# The spurious second-order term of the unprojected Breit operator

## Hamiltonian and conventions

Use atomic units, with $c=1/\alpha$ and $\alpha$ the fine-structure constant. Two electrons move around a fixed point nucleus of charge $Z$. Put $r=|\mathbf r_1-\mathbf r_2|$ and $\mathbf n=(\mathbf r_1-\mathbf r_2)/r$. With the rest energies subtracted,

$$H=h_1+h_2+V+B,\qquad h_i=c\,\boldsymbol\alpha_i\cdot\mathbf p_i+(\beta_i-1)c^2,\qquad V=-\frac Z{r_1}-\frac Z{r_2}+\frac1r,$$

$$B=-\frac1{2r}\left[\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)\right].\tag{1}$$

The Breit operator $B$ comes from the Coulomb-gauge kernel for exchange of a transverse photon with wave vector $\mathbf k$ and energy transfer $\omega$,

$$B_\omega(\mathbf k)=-\frac{4\pi}{k^2-\omega^2/c^2}\left[\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\cdot\hat{\mathbf k})(\boldsymbol\alpha_2\cdot\hat{\mathbf k})\right].\tag{2}$$

Set $\omega=0$ and use the Fourier transforms $4\pi/k^2\to1/r$ and $4\pi k_jk_l/k^4\to(\delta_{jl}-n_jn_l)/2r$. This gives (1), whose premise is therefore $|\omega|\ll ck$.

In the standard representation, $\beta_i$ is $+1$ on the large (L) and $-1$ on the small (S) components, and $\boldsymbol\alpha_i$ has the Pauli matrices $\boldsymbol\sigma_i$ in its off-diagonal blocks. The wave function consists of four two-electron spin functions $(\psi_{LL},\psi_{SL},\psi_{LS},\psi_{SS})$, the first index belonging to electron 1. The operator $B$ interchanges L and S for both electrons and acts on the spins as

$$b=-\frac M{2r},\qquad M=\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2+(\boldsymbol\sigma_1\cdot\mathbf n)(\boldsymbol\sigma_2\cdot\mathbf n).$$

Orders in $1/c$ are counted at fixed $Z$, positions and momenta. Let $\phi$ be a normalised bound eigenfunction of $H_{\rm nr}=\tfrac12(p_1^2+p_2^2)+V$ with energy $E_0$. It is taken to be nondegenerate, or fixed within its level by the total angular momentum and its projection. Brackets $\langle\cdots\rangle$ denote expectation values in $\phi$.

**Result.** At order $c^{-2}$ the energy of $H$ contains a term quadratic in $B$:

$$\Delta E=\frac{\langle b^2\rangle}{4c^2}=\frac1{4c^2}\left\langle\frac{\left[\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2+(\boldsymbol\sigma_1\cdot\mathbf n)(\boldsymbol\sigma_2\cdot\mathbf n)\right]^2}{4r^2}\right\rangle.\tag{3}$$

## Route 1: sum over intermediate states

**Sectors.** The free-particle energy projectors of each electron are

$$\Lambda^\pm=\frac12\left(1\pm\frac{c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2}{\sqrt{c^4+c^2p^2}}\right)=\frac{1\pm\beta}2\pm\frac{\boldsymbol\alpha\cdot\mathbf p}{2c}+O(c^{-2}).\tag{4}$$

Their products $\Lambda_{++},\Lambda_{+-},\Lambda_{-+},\Lambda_{--}$ define four sectors. Take as unperturbed Hamiltonian $h_1+h_2$ plus the sector-diagonal part of $V$, with eigenstates $|m\rangle$ and energies $\mathcal E_m$. The perturbation $U$ is $B$ plus the rest of $V$. The reference state $|0\rangle$ lies in the $++$ sector and tends to $(\phi,0,0,0)$ as $c\to\infty$. Its second-order shift is

$$E^{(2)}=\sum_{m\ne0}\frac{|\langle m|U|0\rangle|^2}{\mathcal E_0-\mathcal E_m}.\tag{5}$$

**Orders.** The matrix $\boldsymbol\alpha$ anticommutes with $\beta$, and a function of position commutes with it. By (4), for each electron:

- $\boldsymbol\alpha$ is of order $1$ between opposite energy signs and of order $1/c$ between equal signs;
- a function of position is of order $1$ between equal signs and of order $1/c$ between opposite signs.

Each electron of negative energy lowers $\mathcal E_m$ by $2c^2$ at leading order. Multiplying the factors of the two electrons gives:

| Sector of $m$ | Amplitude of $B$ | Amplitude of the rest of $V$ | $\mathcal E_0-\mathcal E_m$ | Order in (5) |
|---|---|---|---|---|
| $++$ | $c^{-2}$ | $0$ | order $1$ | $c^{-4}$ |
| $+-$, $-+$ | $c^{-1}$ | $c^{-1}$ | $2c^2$ | $c^{-4}$ |
| $--$ | $1$ | $c^{-2}$ | $4c^2$ | $c^{-2}$ |

The order $c^{-2}$ thus comes from $B$ acting twice through the $--$ sector. The cross term of $B$ and $V$ in that sector is of order $c^{-4}$.

**Closure.** In the $--$ sector the denominator is $4c^2+O(1)$ and can be taken out of the sum. Completeness then gives

$$E^{(2)}=\frac1{4c^2}\langle0|B\,\Lambda_{--}B|0\rangle$$

at leading order. In the same order $B|0\rangle=(0,0,0,b\phi)$, and by (4) $\Lambda_{--}$ projects on the SS component. The matrix element is the squared norm of $b\phi$. Since $b$ is Hermitian, $E^{(2)}=\langle b^2\rangle/4c^2$, which is (3). The shift is upward because the intermediate states lie below the reference state.

## Route 2: elimination of the small components

**Coupled equations.** Put $P_i=\boldsymbol\sigma_i\cdot\mathbf p_i$ and $W=V-E$. Then $P_i^2=p_i^2$ and $P_1P_2=P_2P_1$. The four components of $H\psi=E\psi$ are

$$\begin{aligned}
0&=W\psi_{LL}+cP_1\psi_{SL}+cP_2\psi_{LS}+b\,\psi_{SS},\\
2c^2\psi_{SL}&=W\psi_{SL}+cP_1\psi_{LL}+cP_2\psi_{SS}+b\,\psi_{LS},\\
2c^2\psi_{LS}&=W\psi_{LS}+cP_2\psi_{LL}+cP_1\psi_{SS}+b\,\psi_{SL},\\
4c^2\psi_{SS}&=W\psi_{SS}+cP_2\psi_{SL}+cP_1\psi_{LS}+b\,\psi_{LL}.
\end{aligned}\tag{6}$$

**Expansion.** Write $\psi_{LL}=\chi$ and

$$\psi_{SL}=\frac{u_1}c+\frac{u_3}{c^3}+\dots,\qquad\psi_{LS}=\frac{v_1}c+\frac{v_3}{c^3}+\dots,\qquad\psi_{SS}=\frac{w_2}{c^2}+\dots\tag{7}$$

The second and third lines of (6) at order $c$, and the fourth at order $1$, give

$$u_1=\tfrac12P_1\chi,\qquad v_1=\tfrac12P_2\chi,\qquad w_2=\tfrac14(P_1P_2+b)\chi.\tag{8}$$

The second and third lines at order $1/c$ give

$$u_3=\tfrac12(Wu_1+P_2w_2+b\,v_1),\qquad v_3=\tfrac12(Wv_1+P_1w_2+b\,u_1).$$

**Reduced equation.** Insert these in the first line of (6). The terms of order $1$ are $(H_{\rm nr}-E)\chi$. Those of order $c^{-2}$ are $P_1u_3+P_2v_3+b\,w_2$, in which $w_2$ collects the factor $P_1P_2+b$. Hence, through order $c^{-2}$,

$$\left(H_{\rm nr}-E+\frac K{c^2}\right)\chi=0,$$

$$K=\tfrac14\left[P_1WP_1+P_2WP_2+P_1bP_2+P_2bP_1+(P_1P_2+b)^2\right].$$

Take the scalar product with $\phi$. In the $c^{-2}$ term set $\chi=\phi$ and $E=E_0$. Then $E-E_0=\langle K\rangle/c^2$, and sorting by powers of $b$ gives

$$E-E_0=\frac{\langle P_1WP_1+P_2WP_2+p_1^2p_2^2\rangle}{4c^2}+\frac{\langle\{P_1,\{P_2,b\}\}\rangle}{4c^2}+\frac{\langle b^2\rangle}{4c^2},\tag{9}$$

where braces denote anticommutators. The first term is the correction present without $B$. The second is the first-order Breit energy $E_B$. The third is (3). Both $E_B$ and $\Delta E$ carry the factor $c^{-2}=\alpha^2$.

## Spin dependence

Let $\mathbf S=\tfrac12(\boldsymbol\sigma_1+\boldsymbol\sigma_2)$ and $S_n=\mathbf S\cdot\mathbf n$. Then $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=2\mathbf S^2-3$ and $(\boldsymbol\sigma_1\cdot\mathbf n)(\boldsymbol\sigma_2\cdot\mathbf n)=2S_n^2-1$, so

$$M=2\mathbf S^2+2S_n^2-4.$$

Its eigenvalue is $-4$ for the singlet, $0$ for the triplet with $S_n=0$, and $2$ for the triplet with $S_n=\pm1$. With $b^2=M^2/4r^2$,

$$\Delta E_{\rm singlet}=\alpha^2\left\langle\frac1{r^2}\right\rangle,\qquad\Delta E_{\rm triplet}=\frac{\alpha^2}4\left\langle\frac{S_n^2}{r^2}\right\rangle.\tag{10}$$

## Helium-like carbon

For the ground state of C$^{4+}$, with $Z$ = 6, assume as a model for $\phi$ the singlet with spatial part $u(r_1)u(r_2)$, where $u=(\zeta^3/\pi)^{1/2}e^{-\zeta r_i}$. Minimising $\langle H_{\rm nr}\rangle=\zeta^2-2Z\zeta+5\zeta/8$ gives $\zeta=Z-5/16$ = 5.6875. The density $\rho=u^2$ has the Fourier transform $\tilde\rho=(1+k^2/4\zeta^2)^{-2}$.

**Second-order term.** The transform of $1/r^2$ is $2\pi^2/k$, so (10) gives

$$\Delta E=\alpha^2\int_0^\infty k\,\tilde\rho^2\,dk=\frac23\alpha^2\zeta^2.$$

**First-order term.** For a real orbital and a function $f$ of position, the Pauli commutation rules give

$$\int u\,\{P,\sigma_jf\}\,u\,d^3x=\int f\,(\nabla\rho\times\boldsymbol\sigma)_j\,d^3x.$$

Thus $E_B$ is the static kernel (2) taken between the currents $\nabla\rho\times\boldsymbol\sigma_i/2c$. These are transverse, so the $\hat{\mathbf k}$ term drops out. In the singlet $(\mathbf k\times\boldsymbol\sigma_1)\cdot(\mathbf k\times\boldsymbol\sigma_2)$ has the value $-2k^2$, and

$$E_B=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,\frac{2k^2}{4c^2}\,\tilde\rho^2=\frac{\alpha^2}\pi\int_0^\infty k^2\tilde\rho^2\,dk=\frac14\alpha^2\zeta^3.$$

The model gives $E_B$ = 66.6 meV and $\Delta E$ = 31.2 meV. Their ratio, $\Delta E/E_B=8/(3\zeta)$ = 0.469, is independent of $\alpha$.

The energy shifts $E_B$ and $\Delta E$ of the same model are plotted on a logarithmic scale against the nuclear charge, with $\zeta=Z-5/16$ at each $Z$. They are equal at $\zeta=8/3$, that is, at $Z$ = 2.98, so for helium the model makes $\Delta E$ larger than the first-order Breit energy. For heavier ions $E_B$ is the larger, but the ratio $\Delta E/E_B$ falls only as $1/\zeta$.

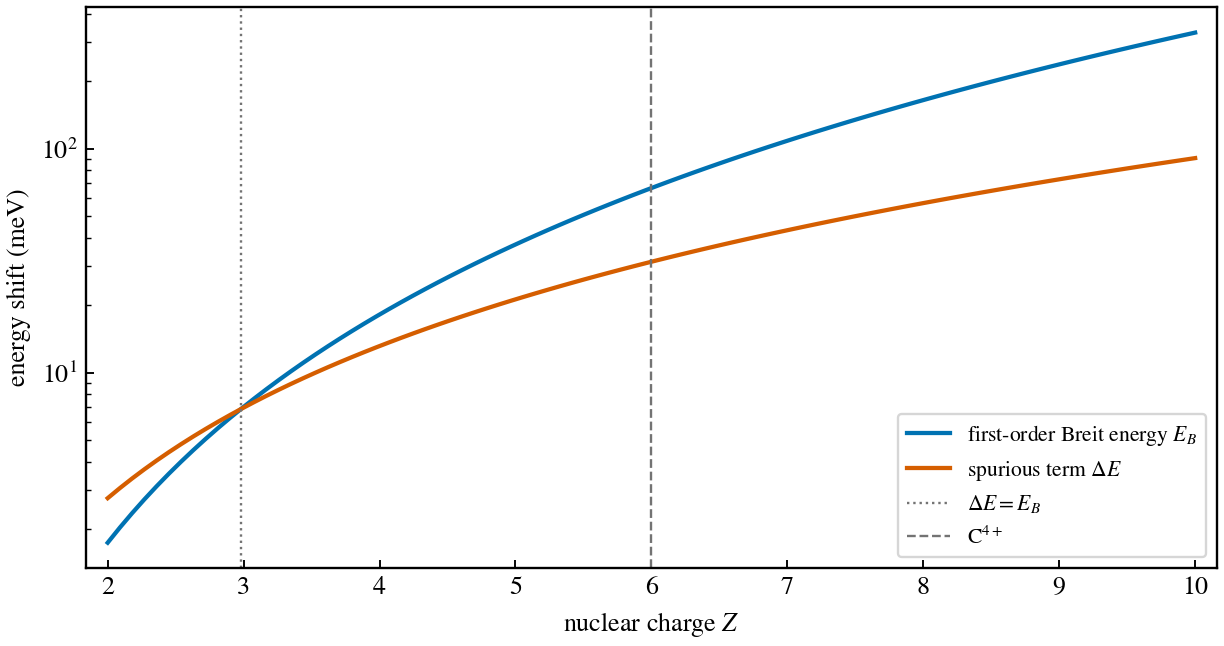

**Distances involved.** By the Cauchy–Schwarz inequality, the probability density of $\mathbf r_1-\mathbf r_2$ is at most $\int\rho^2d^3x=\zeta^3/8\pi$. The region $r<1/c$ therefore contributes at most $\zeta^3/2c$ to $\langle r^{-2}\rangle$, a fraction $3\zeta/(4c)$ = 0.0311. The rest of $\Delta E$ comes from distances beyond the reduced Compton wavelength $1/c$.

## Why the term is spurious

By (2), the photon kernel is the static one multiplied by $k^2/(k^2-\omega^2/c^2)$. Within the $++$ sector $\omega$ is of order $1$, and this factor is $1+O(c^{-2})$. The premise of (1) holds for $E_B$.

In a transition from $++$ to $--$, each electron changes its energy by $2c^2$. With the energy change at either vertex, the factor is

$$\frac{k^2}{k^2-4c^2}=-\frac{k^2}{4c^2}+O(c^{-4}).$$

At $k=\zeta$ in the carbon model it equals −4.31 × 10⁻⁴, where (1) puts $1$. The amplitude of order $1$ that produces (3) results from using the static kernel outside its premise $|\omega|\ll ck$. In this sense $\Delta E$ is spurious: it belongs to the operator (1) and does not follow from the photon exchange that (1) represents.

Two prescriptions keep $E_B$ and remove (3):

1. Use $B$ in first-order perturbation theory, which retains the part of (9) linear in $b$.
2. Use $\Lambda_{++}H\Lambda_{++}$. The negative-energy sectors then drop out of (5), and iterating $B$ contributes through the first row of the table, at order $c^{-4}$ in the same counting.

## What each route assumes

**Both routes** take the static operator (1) on the full sixteen-component space, with the negative-energy states unoccupied. Both are formal expansions in $1/c$ about $\phi$. Both need $b\phi$ to be normalisable, which holds if $\langle r^{-2}\rangle$ is finite.

**Route 1** assumes second-order perturbation theory and completeness of the unperturbed states within each sector. It also assumes that the contributing intermediate states have kinetic and potential energies small compared with $c^2$, so that the denominators are those of the table. This premise excludes mixed-sector states with momenta of order $c$, for which the denominator can vanish: the free $+-$ energy is zero at $p_1=2\sqrt2\,c$, $p_2=0$. The route identifies the $--$ sector as the source of the term and explains its sign.

**Route 2** uses no projectors, no intermediate states and no expansion in the strength of $B$. It assumes the series (7), that is, $p_i\ll c$ and $|W|,|b|\ll c^2$. Since the eigenvalues of $b$ are at most $2/r$ in magnitude, the conditions on the potentials read $r\gg2/c^2$ and $r_i\gg Z/c^2$. The route yields $E_B$ and $\Delta E$ together and shows that no higher power of $b$ occurs at order $c^{-2}$. Its term $b\chi/4c^2$ in $\psi_{SS}$, from (8), is the first-order admixture of $--$ states in Route 1.